# How hot do the valleys of n-Si get for a field along $[100]$ and along $[111]$?

I describe n-type silicon at 77 K by a model with six equivalent ellipsoidal valleys, two on each cube axis. The valley positions are assumed, and so are the longitudinal mass $m_l$ and the transverse mass $m_t<m_l$.

The Herring–Vogt transformation stretches the wavevector axes until a valley becomes a sphere. How do the volume element, the velocity and the electric field change with it? For which field directions are all valleys equally hot, and when is the current parallel to the field? Finally, which of the two directions gives the faster drift at 200 V/cm?

---

## Answer

In the stretched coordinates all valleys obey the same equation, but each one sees its own effective field $\mathbf F^*$, with

$$F^{*2}=m_0\,\mathbf F\cdot\mathsf w\cdot\mathbf F ,$$

where $\mathsf w$ is the inverse-mass tensor of the valley and $m_0$ the free-electron mass. Under the premises below, the six valleys are equally hot for $\mathbf F$ along a $\langle111\rangle$ axis and for no other direction. The current is parallel to the field along $\langle100\rangle$, $\langle110\rangle$ and $\langle111\rangle$. In the balance model of section 6, the drift is faster along $[111]$ than along $[100]$.

### 1. Premises

The electron charge is $-q$ with $q>0$. Wavevector $\mathbf k$ and energy $E$ are measured from the minimum of the valley.

1. Each valley is parabolic. Along its principal axes, with positive masses $m_i$,
$$E=\frac{\hbar^2}{2}\sum_{i=1}^{3}\frac{k_i^2}{m_i}.$$
2. The field is uniform and constant, there is no magnetic field, and the electrons are non-degenerate.
3. Scattering keeps an electron in its valley, and each valley holds one sixth of the electron density $n$.
4. In the stretched coordinates defined below, the scattering rate from $\mathbf k^*$ to $\mathbf k^{*\prime}$ depends on the two lengths and the enclosed angle alone. It is the same function in every valley.
5. For each field the Boltzmann equation of a valley has one normalised steady solution, which vanishes at large $k$.

### 2. Making the valley spherical

Define

$$k_i^*=k_i\sqrt{\frac{m_0}{m_i}} .$$

Then $k_i^2/m_i=k_i^{*2}/m_0$, and the energy becomes

$$E=\frac{\hbar^2k^{*2}}{2m_0}.$$

The surfaces of constant energy are now spheres. Since $dk_i=\sqrt{m_i/m_0}\,dk_i^*$, the volume element is

$$d^3k=\sqrt{\frac{m_1m_2m_3}{m_0^3}}\;d^3k^* .$$

The prefactor is constant, so it cancels in every average over the electrons of one valley.

### 3. Velocity and field

The group velocity is

$$v_i=\frac1\hbar\frac{\partial E}{\partial k_i}=\frac{\hbar k_i}{m_i}
=\frac{\hbar k_i^*}{m_0}\sqrt{\frac{m_0}{m_i}} .$$

With $\mathbf v^*=\hbar\mathbf k^*/m_0$ this reads $v_i=\sqrt{m_0/m_i}\,v_i^*$.

Between collisions $\hbar\,dk_i/dt=-qF_i$. Multiplication by $\sqrt{m_0/m_i}$ gives

$$\hbar\frac{dk_i^*}{dt}=-qF_i^*,\qquad F_i^*=F_i\sqrt{\frac{m_0}{m_i}} .$$

The same stretching factor appears in the velocity and in the field. Therefore

$$\mathbf F\cdot\mathbf v=\sum_iF_i\sqrt{\frac{m_0}{m_i}}\,v_i^*=\mathbf F^*\cdot\mathbf v^* ,$$

so the power delivered to an electron, $-q\mathbf F\cdot\mathbf v$, can be computed in either set of coordinates.

The squared length of the effective field is

$$F^{*2}=m_0\sum_i\frac{F_i^2}{m_i}=m_0\,\mathbf F\cdot\mathsf w\cdot\mathbf F .$$

The last form is a scalar, so it may be evaluated in the cube axes even when the principal axes of the valley point elsewhere.

### 4. Why $F^*$ sets the heating

Write the distribution as a function $f(\mathbf k^*)$. By the chain rule, $\sum_iF_i\,\partial f/\partial k_i=\sum_iF_i^*\,\partial f/\partial k_i^*$. The steady Boltzmann equation of a valley is therefore

$$-\frac q\hbar\,\mathbf F^*\cdot\nabla_{\mathbf k^*}f=C[f],$$

where $C$ is the collision term. By premise 4, $C$ is the same in all valleys and commutes with rotations of $\mathbf k^*$.

Let $R$ be such a rotation. If $f(\mathbf k^*)$ solves the equation for $\mathbf F^*$, then $f(R^{-1}\mathbf k^*)$ solves it for $R\mathbf F^*$. Premise 5 says that this is the solution for $R\mathbf F^*$. Two consequences follow.

* The mean energy $\langle E\rangle$ is unchanged by $R$, so it depends on the length $F^*$ alone.
* Rotations about $\mathbf F^*$ leave $f$ unchanged, so $\langle\mathbf v^*\rangle$ lies along $\mathbf F^*$.

The second point allows us to write $\langle\mathbf v^*\rangle=-\mu(F^*)\,\mathbf F^*$ with a scalar function $\mu$ common to all valleys. Going back to real velocities supplies one more factor $\sqrt{m_0/m_i}$:

$$\langle v_i\rangle=-\mu(F^*)\frac{m_0}{m_i}F_i,
\qquad
\langle\mathbf v\rangle=-\mu(F^*)\,m_0\,\mathsf w\,\mathbf F .$$

The mean power per electron is $-q\mathbf F^*\cdot\langle\mathbf v^*\rangle=q\,\mu(F^*)\,F^{*2}$.

### 5. Six valleys on the cube axes

Let $\mathbf F=F\hat{\mathbf n}$, and let $a=x,y,z$ label the valley axis. The two valleys on one axis have the same $\mathsf w$, hence the same $F^*$. With $\hat{\mathbf a}$ the unit vector along the axis,

$$\mathsf w_a=\frac1{m_t}\mathsf 1-\left(\frac1{m_t}-\frac1{m_l}\right)\hat{\mathbf a}\hat{\mathbf a}^{T},$$

$$F_a^{*2}=m_0F^2\left[\frac1{m_t}-\left(\frac1{m_t}-\frac1{m_l}\right)n_a^2\right].$$

**Equal heating.** Take $\langle E\rangle$ to increase strictly with $F^*$, which section 6 proves for its model. Since $m_l\ne m_t$, the valleys are then equally hot if and only if $n_x^2=n_y^2=n_z^2=1/3$. These are the $\langle111\rangle$ directions.

For $[100]$ the two cases are

$$F_x^{*2}=\frac{m_0}{m_l}F^2,\qquad F_y^{*2}=F_z^{*2}=\frac{m_0}{m_t}F^2 .$$

The two valleys on the field axis have the smaller effective field because their heavy mass lies along $\mathbf F$. For $[111]$ all six valleys have

$$F^{*2}=\frac{m_0F^2}{3}\left(\frac1{m_l}+\frac2{m_t}\right).$$

Because $n_x^2+n_y^2+n_z^2=1$, this is also the average of $F_a^{*2}$ over the valleys for every field direction. Turning the field redistributes $F^{*2}$ among the valleys and leaves its average unchanged.

**Direction of the current.** Write $\mu_a=\mu(F_a^*)$. Each axis carries $n/3$ electrons per volume, so $\mathbf J=-q\sum_a(n/3)\langle\mathbf v\rangle_a$ has the components

$$J_i=\frac{qnm_0}{3}F_i\left[\frac{\mu_x+\mu_y+\mu_z}{m_t}-\left(\frac1{m_t}-\frac1{m_l}\right)\mu_i\right].$$

Thus $\mathbf J$ is parallel to $\mathbf F$ exactly when $\mu_i$ has one value for all $i$ with $F_i\neq0$. If $\mu$ is strictly monotonic in $F^*$, this requires all non-zero $|n_i|$ to be equal, which gives $\langle100\rangle$, $\langle110\rangle$ and $\langle111\rangle$. For every other direction a transverse current appears, or a transverse field if that current is blocked. This is the Sasaki–Shibuya effect.

Unequal heating and a transverse current are therefore different conditions: along $[100]$ the valleys are unequally hot, yet $\mathbf J\parallel\mathbf F$.

### 6. A balance model for the valley temperature

To obtain temperatures, define $T_a$ by $\langle E\rangle_a=\tfrac32k_BT_a$. At zero field $T_a$ equals the lattice temperature $T_L$ by equipartition.

Multiply the Boltzmann equation by $\mathbf v^*$ or by $E$, integrate over $\mathbf k^*$, and integrate the field term by parts. The field changes $\langle\mathbf v^*\rangle$ at the rate $-q\mathbf F^*/m_0$ and $\langle E\rangle$ at the rate $-q\mathbf F^*\cdot\langle\mathbf v^*\rangle$. For the collision terms I assume relaxation with times $\tau$ and $\tau_E$:

$$-\frac{q\mathbf F_a^*}{m_0}-\frac{\langle\mathbf v^*\rangle_a}{\tau(T_a)}=0,$$

$$-q\mathbf F_a^*\cdot\langle\mathbf v^*\rangle_a=\frac{3k_B(T_a-T_L)}{2\tau_E}.$$

I further assume a constant $\tau_E$ and $\tau(T_a)=\tau_0\sqrt{T_L/T_a}$. The first balance gives $\mu_a=q\tau(T_a)/m_0$. Inserting this in the second one, with $s_a=\sqrt{T_a/T_L}$, gives

$$s_a^3-s_a=\beta_a,\qquad
\beta_a=\frac{2q^2\tau_0\tau_E}{3m_0k_BT_L}\,F_a^{*2}.$$

For $s\ge1$ the left side starts at zero and has the positive derivative $3s^2-1$. There is thus one solution $s_a\geq1$, and it increases strictly with $F_a^*$. Hence $T_a$ increases and $\mu_a\propto1/s_a$ decreases strictly, as section 5 required.

**Which direction drifts faster?** Let $u$ be the drift speed against the field, averaged over all electrons. The mean power is $qFu$, so averaging the energy balance over the valleys gives

$$qFu=\frac{3k_B(\bar T-T_L)}{2\tau_E},\qquad \bar T=\frac{T_x+T_y+T_z}{3}.$$

It remains to compare $\bar T$. With $X=T_a/T_L=s_a^2$ the balance is $\beta_a=X^{3/2}-X^{1/2}$, whose second derivative is

$$\frac{d^2\beta_a}{dX^2}=\frac{3}{4X^{1/2}}+\frac1{4X^{3/2}}>0 .$$

So $\beta_a$ is an increasing, strictly convex function of $X$, and the inverse function $X(\beta_a)$ is strictly concave. Jensen's inequality then says that, at a given average of $\beta_a$, the average of $X$ is greatest when all $\beta_a$ are equal. The average of $\beta_a$ does not depend on the field direction, because that of $F_a^{*2}$ does not. Therefore $\bar T$ and $u$ are greatest along $\langle111\rangle$.

They are least along $\langle100\rangle$. Indeed, $\beta_a$ is linear in $n_a^2$, so $\bar T$ is a strictly concave function on the triangle $n_a^2\ge0$, $\sum_an_a^2=1$. Such a function takes its minimum at corners, and by symmetry the three corners have equal values.

### 7. Numbers for $[100]$ and $[111]$

Take $T_L=$ 77 K and $F=$ 200 V/cm. The assumed masses are $m_l/m_0=$ 0.9 and $m_t/m_0=$ 0.2; the assumed times are $\tau_0=$ 3 ps and $\tau_E=$ 20 ps. The results belong to this model of n-Si.

At which angle do all valleys become equally hot as the field turns from $[100]$ towards $[011]$? The plot shows the valley temperatures $T_a$ and their average $\bar T$ for this rotation, with the field strength held at 200 V/cm, the lattice at 77 K, and the masses and times as just given. The valley temperatures meet only at $[111]$, while $\bar T$ changes far less than either of them.

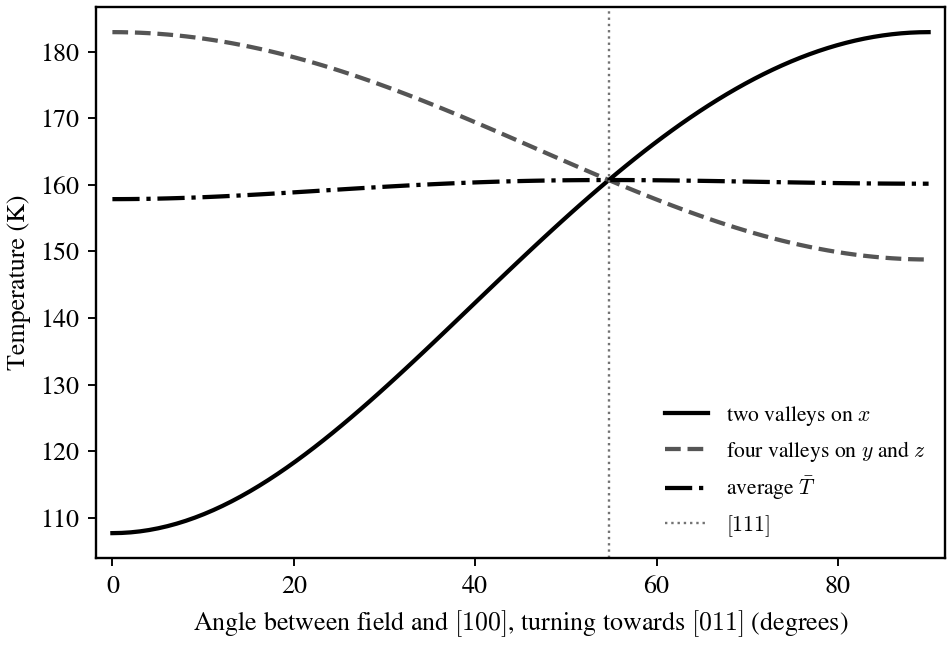

| Field | Valleys | $F^*$ (V/cm) | $\beta_a$ | $T_a$ (K) |
|---|---|---|---|---|
| $[100]$ | two on the field axis | 211 | 0.471 | 108 |
| $[100]$ | four across the field | 447 | 2.12 | 183 |
| $[111]$ | all six | 385 | 1.57 | 161 |

For $[100]$ the average is $\bar T=(T_x+2T_y)/3=$ 158 K, below the common 161 K for $[111]$. The drift speeds follow from the velocity formula of section 4:

$$u_{100}=\frac{qF\tau_0}{3}\left(\frac1{m_ls_x}+\frac2{m_ts_y}\right),$$

$$u_{111}=\frac{qF\tau_0}{3s}\left(\frac1{m_l}+\frac2{m_t}\right).$$

Here $s$ is the common value of $s_a$ for $[111]$. The speeds are $u_{100}=$ 26.1 km/s and $u_{111}=$ 27.1 km/s. At the same field strength the model electrons thus drift faster along $[111]$ by 3.5 percent.